# Image-field shift and damping of a vibrating normal dipole

**Lecturer:** A molecule stands upright above a flat substrate. Its stretch makes a dipole oscillate along the surface normal, the substrate answers with an image field, and that field acts back on the stretch. We want the change of frequency and the rate at which vibrational energy is lost. The premises are these.

1. The substrate fills $z<0$ and has a local, isotropic dielectric function $\varepsilon(\omega)$. Above it is vacuum.
2. The fields obey the electrostatic equations at each frequency, so retardation is left out.
3. The molecule is a point dipole at fixed height $d$, directed along $z$, with moment $p=p_0+qx$. Here $x$ is the stretch coordinate and $q=dp/dx$ is the effective charge.
4. Without the image field of the oscillating part, $x$ is a harmonic oscillator with inertia $m$ and frequency $\omega_0>0$.
5. The function $b(\omega)$, defined below, is analytic near $\omega_0$, and we keep first order in the image coupling.

Units are Gaussian until the numerical part. Oscillating quantities are real parts of complex amplitudes times $e^{-i\omega t}$, so a substrate that absorbs at $\omega>0$ has $\operatorname{Im}\varepsilon>0$.

## The image of a charge

**Student:** Image charges belong to perfect conductors. Why may I use one for a complex $\varepsilon$?

**Lecturer:** Because we can check it against the boundary conditions. Put a charge $Q$ at height $d$. With $\rho$ the distance from the axis, try

$$\phi_{z>0}=\frac{Q}{\sqrt{\rho^2+(z-d)^2}}-\frac{bQ}{\sqrt{\rho^2+(z+d)^2}},\qquad
\phi_{z<0}=\frac{\tau Q}{\sqrt{\rho^2+(z-d)^2}} .$$

The image terms have no source inside the region where each is used. Continuity of $\phi$ at $z=0$ requires

$$1-b=\tau .$$

For the normal field, write $s_0=\sqrt{\rho^2+d^2}$. Just above the surface $E_z=-(1+b)Qd/s_0^3$, and just below it $E_z=-\tau Qd/s_0^3$. Continuity of $\varepsilon E_z$ therefore requires

$$1+b=\varepsilon\tau .$$

Adding the two conditions gives $\tau=2/(\varepsilon+1)$, and then

$$b=1-\tau=\frac{\varepsilon-1}{\varepsilon+1}.$$

Nothing in this algebra needs $\varepsilon$ to be real.

**Student:** You found a solution. Could there be another?

**Lecturer:** The difference of two decaying solutions has no sources. It is a superposition of terms $A\,e^{i\mathbf k\cdot\boldsymbol\rho}e^{-k|z|}$, with the same $A$ on both sides because $\phi$ is continuous. Continuity of $\varepsilon E_z$ gives $kA=-\varepsilon kA$, or $(\varepsilon+1)kA=0$. For $\varepsilon\neq-1$ every $A$ with $k>0$ vanishes, and the solution is unique.

## The field at the dipole

**Student:** The image charge has the opposite sign. So the image dipole points the opposite way, and its field opposes the motion?

**Lecturer:** The sign flips, but so does the order of the charges. Build the dipole from $+Q$ at $d+s/2$ and $-Q$ at $d-s/2$, with $Qs=p$. The images are $-bQ$ at $-(d+s/2)$ and $+bQ$ at $-(d-s/2)$. Their dipole moment is

$$p'=bQ\left(d+\frac s2\right)-bQ\left(d-\frac s2\right)=bQs=bp .$$

For positive real $b$ it is parallel to $p$. The field of the two images at height $d$ is

$$E=\frac{p}{s}\left[\frac{b}{(2d-s/2)^2}-\frac{b}{(2d+s/2)^2}\right].$$

Expand each term for small $s$:

$$\frac{1}{(2d\mp s/2)^2}=\frac{1}{4d^2}\left(1\pm\frac{s}{2d}+O(s^2)\right).$$

The difference is $s/(4d^3)$ to first order, and the limit $s\to0$ gives

$$E=\frac{b\,p}{4d^3}.$$

## The equation of motion

**Lecturer:** In a field $E$ along $z$ the dipole has energy $-(p_0+qx)E$, so the force on the coordinate $x$ is $qE$. The static part of the moment produces a static image field and hence a constant force. In a harmonic potential a constant force moves the equilibrium position and leaves the spring constant as it was. We measure $x$ from the shifted equilibrium. What remains is the oscillating moment $qx$, whose image field has the amplitude $b(\omega)qX/(4d^3)$ when $x$ has the amplitude $X$:

$$-m\omega^2X=-m\omega_0^2X+\frac{q^2b(\omega)}{4d^3}X .$$

For $X\neq0$ this becomes

$$\omega^2=\omega_0^2-K\,b(\omega),\qquad K=\frac{q^2}{4md^3}.$$

**Student:** I get twice that. A charge $q$ at height $d+x$ is at distance $2(d+x)$ from its image. The force is $-bq^2/[4(d+x)^2]$, and its linear part is $+bq^2x/(2d^3)$. Where did half of my force go?

**Lecturer:** You have solved a different problem, a bare charge with a single real $b$ at all frequencies. Separate the height of the source, $d+x_s$, from the height at which the field is felt, $d+x_f$. The force is then

$$F=-\frac{bq^2}{(2d+x_s+x_f)^2}=-\frac{bq^2}{4d^2}+\frac{bq^2}{4d^3}(x_s+x_f)+\dots$$

The term in $x_s$ comes from the moving image. The term in $x_f$ comes from moving the charge through the non-uniform field of its image at rest. Our source is a point dipole with fixed position and changing moment. Its oscillating part is equivalent to $q$ at $d+x$ together with $-q$ at $d$, to first order in $x$. The static image field of a bare charge is then absent, and the $x_s$ term alone survives.

**Student:** Then let me test it by energy. The interaction energy should be $-pE=-bp^2/(4d^3)$. With $p=qx$ the force is $bq^2x/(2d^3)$, and my factor of two is back.

**Lecturer:** The expression $-pE$ holds for a dipole in a field that does not depend on the dipole. Here the field grows with $p$. For real, frequency-independent $b$, build the moment up from zero:

$$U=-\int_0^p E(p')\,dp'=-\int_0^p\frac{b\,p'}{4d^3}\,dp'=-\frac{b\,p^2}{8d^3}.$$

With $p=qx$ the force is $-dU/dx=bq^2x/(4d^3)$, in agreement with the equation of motion.

## Shift and damping

**Student:** The unknown $\omega$ also sits inside $b(\omega)$. How can you solve for it without knowing that function?

**Lecturer:** To first order in $K$ we need its value at $\omega_0$. At $K=0$ the root is $\omega_0$, and the derivative of $\omega^2-\omega_0^2$ there is $2\omega_0\neq0$. By the implicit function theorem the root continues analytically in $K$, so we may write $\omega=\omega_0+Kc_1+O(K^2)$. Insert this:

$$\omega_0^2+2\omega_0Kc_1+O(K^2)=\omega_0^2-K\,b(\omega_0)+O(K^2).$$

The dependence of $b$ on frequency enters at order $K^2$. Hence $c_1=-b(\omega_0)/(2\omega_0)$, and

$$\omega=\omega_0-\frac{q^2\,b(\omega_0)}{8m\omega_0d^3}+O(K^2).$$

Write $\omega=\omega_0+\delta\omega-ig/2$ with real $\delta\omega$ and $g$. The amplitude varies as $e^{-gt/2}$. The vibrational energy is quadratic in the amplitude, so its cycle average decays as $e^{-gt}$. Comparing real and imaginary parts gives

$$\boxed{\;\delta\omega=-\frac{q^2\operatorname{Re}b(\omega_0)}{8m\omega_0d^3},\qquad
g=\frac{q^2\operatorname{Im}b(\omega_0)}{4m\omega_0d^3}\;}$$

**Student:** The imaginary part of a frequency looks like bookkeeping to me. Can you show that energy leaves the molecule at this rate?

**Lecturer:** Compute the work of the image field. Take $x=A\cos\omega_0t$ at leading order, and write $b=b_r+ib_i$. The force is the real part of $q^2bAe^{-i\omega_0t}/(4d^3)$:

$$F(t)=\frac{q^2A}{4d^3}\left(b_r\cos\omega_0t+b_i\sin\omega_0t\right).$$

The velocity is $\dot x=-\omega_0A\sin\omega_0t$. Over a cycle $\cos\omega_0t\,\sin\omega_0t$ averages to zero and $\sin^2\omega_0t$ to $1/2$, so

$$\langle F\dot x\rangle=-\frac{q^2A^2\omega_0b_i}{8d^3}.$$

The oscillator energy is $W=m\omega_0^2A^2/2$. Dividing, we find

$$\frac{\langle F\dot x\rangle}{W}=-\frac{q^2b_i}{4m\omega_0d^3}=-g .$$

The part of the force in phase with $x$ changes the frequency. For $b_i>0$ the part in $\sin\omega_0t$ is opposite in phase to the velocity and removes energy.

**Student:** What fixes the signs?

**Lecturer:** Multiply numerator and denominator of $b$ by $\varepsilon^*+1$:

$$\operatorname{Re}b=\frac{|\varepsilon|^2-1}{|\varepsilon+1|^2},\qquad
\operatorname{Im}b=\frac{2\operatorname{Im}\varepsilon}{|\varepsilon+1|^2}.$$

An absorbing substrate has $\operatorname{Im}\varepsilon>0$, so $g>0$ and the vibration decays. The frequency falls if $|\varepsilon|>1$ and rises if $|\varepsilon|<1$. For $|\varepsilon|\neq1$ the ratio

$$\frac{g}{\delta\omega}=-\frac{2\operatorname{Im}b}{\operatorname{Re}b}=-\frac{4\operatorname{Im}\varepsilon}{|\varepsilon|^2-1}$$

contains neither $q$, $m$ nor $d$, apart from the frequency at which $\varepsilon$ is taken.

## A CO stretch above a metal electrode

**Student:** Now put in carbon monoxide above platinum.

**Lecturer:** We use a model of that arrangement: an upright oscillator with the masses of CO above a flat Drude metal in the place of the platinum electrode. The electrical and vibrational parameters are assumed, so the results belong to the model.

Let $x$ be the bond elongation. With the centre of mass at rest, the two atoms move by $m_{\rm O}x/(m_{\rm C}+m_{\rm O})$ and $m_{\rm C}x/(m_{\rm C}+m_{\rm O})$ in opposite directions. Their kinetic energy is $m\dot x^2/2$ with

$$m=\frac{m_{\rm C}m_{\rm O}}{m_{\rm C}+m_{\rm O}} .$$

The masses 12 amu and 15.995 amu give $m=$ 6.856 amu. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| wavenumber $\omega_0/(2\pi c)$ | 2100 cm⁻¹ |
| effective charge $q$ | 0.6 elementary charges |
| height $d$ | 0.2 nm |
| plasma energy $\hbar\omega_p$ | 5 eV |
| Drude damping energy $\hbar\gamma$ | 0.1 eV |

The Drude function and the resulting $b$ are

$$\varepsilon=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},\qquad
b=\frac{\varepsilon-1}{\varepsilon+1}=\frac{\omega_p^2}{\omega_p^2-2\omega^2-2i\gamma\omega}.$$

At $\omega_0$ this yields $\operatorname{Re}b=$ 1.005 and $\operatorname{Im}b=$ 0.00211.

**Student:** My charge is in coulombs now. What happens to the formulas?

**Lecturer:** Coulomb's law has $q^2$ in Gaussian units where SI has $q^2/(4\pi\varepsilon_0)$. The relative function $\varepsilon$ is the same in both. So

$$\delta\omega=-\frac{q^2\operatorname{Re}b}{32\pi\varepsilon_0m\omega_0d^3},\qquad
g=\frac{q^2\operatorname{Im}b}{16\pi\varepsilon_0m\omega_0d^3}.$$

The shift is $\delta\omega/(2\pi c)=$ −1.54 cm⁻¹. The energy damping rate is $g=$ 1.21 × 10⁹ s⁻¹, which corresponds to an energy decay time $1/g=$ 0.824 ns.

The plasma energy $\hbar\omega_p$ is varied in the plot of the first-order shift and damping rate, up to our value of 5 eV at the right edge, with the wavenumber 2100 cm⁻¹, $q$ of 0.6 elementary charges, $d=$ 0.2 nm and $\hbar\gamma=$ 0.1 eV held fixed. The shift is upward below $\hbar\omega_p=\sqrt2\,\hbar\omega_0$, vanishes there and is downward above it. The damping peaks close to this crossing and becomes small towards the right edge, where the downward shift levels off.

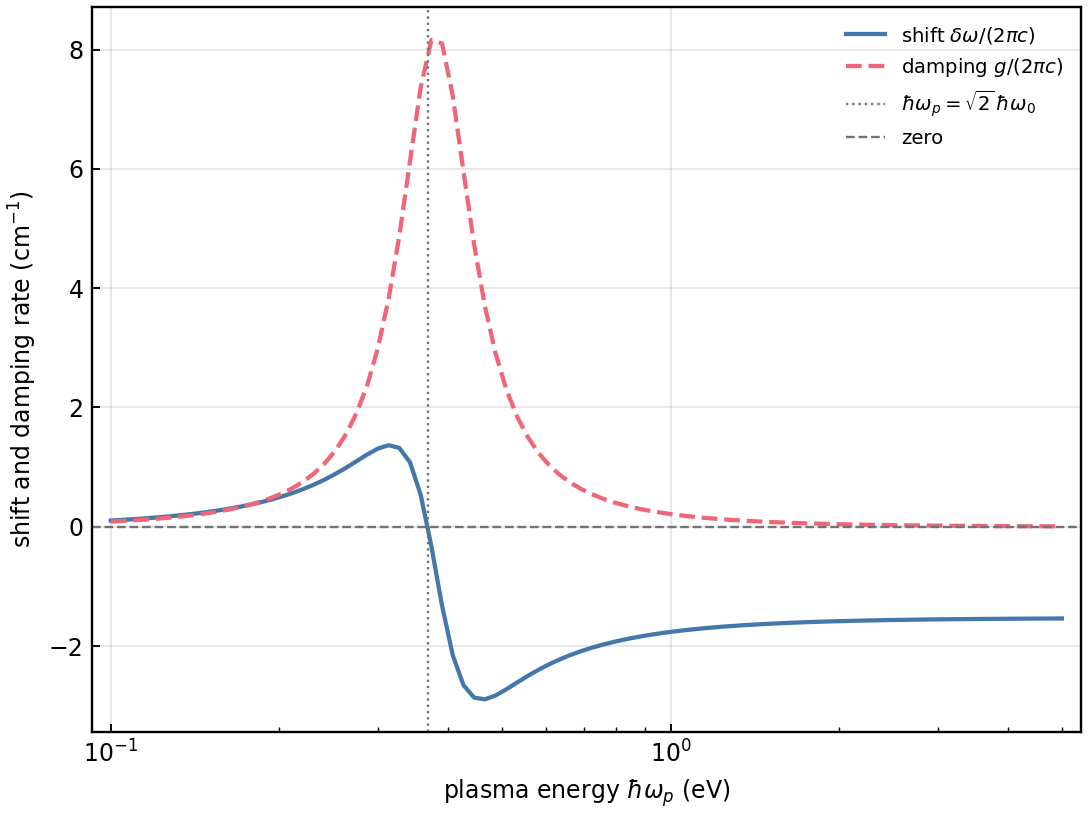

**Student:** And if I refuse to expand in $K$?

**Lecturer:** Then insert the Drude form of $b$ and clear the denominator:

$$(\omega_0^2-\omega^2)(\omega_p^2-2\omega^2-2i\gamma\omega)=K\omega_p^2 .$$

With $\omega=\omega_0+\delta\omega-ig/2$ and $W_\omega=|\omega|^2$ we have $\omega^2=W_\omega-ig\omega$. Use this to remove every power of $\omega$ above the first. What remains has the form $R_0+i\omega R_1=0$ with real $R_0$ and $R_1$. For $\operatorname{Re}\omega\neq0$ both must vanish:

$$(\omega_0^2-W_\omega)(\omega_p^2-2W_\omega)+2g(\gamma-g)W_\omega=K\omega_p^2,$$

$$W_\omega=\frac{2(\gamma-g)(\omega_0^2+g^2)-g\omega_p^2}{2\gamma-4g}\qquad(\gamma\neq2g).$$

Insert the second equation into the first and solve numerically for $g$, near its first-order value. Then $\omega_0+\delta\omega=\sqrt{W_\omega-g^2/4}$. This root of the same model has a shift of −1.539 cm⁻¹, against −1.538 cm⁻¹ at first order. Its energy damping rate is 1.214 × 10⁹ s⁻¹, against 1.214 × 10⁹ s⁻¹. For these parameters the first-order formulas reproduce both parts of the complex frequency shift to better than one per cent.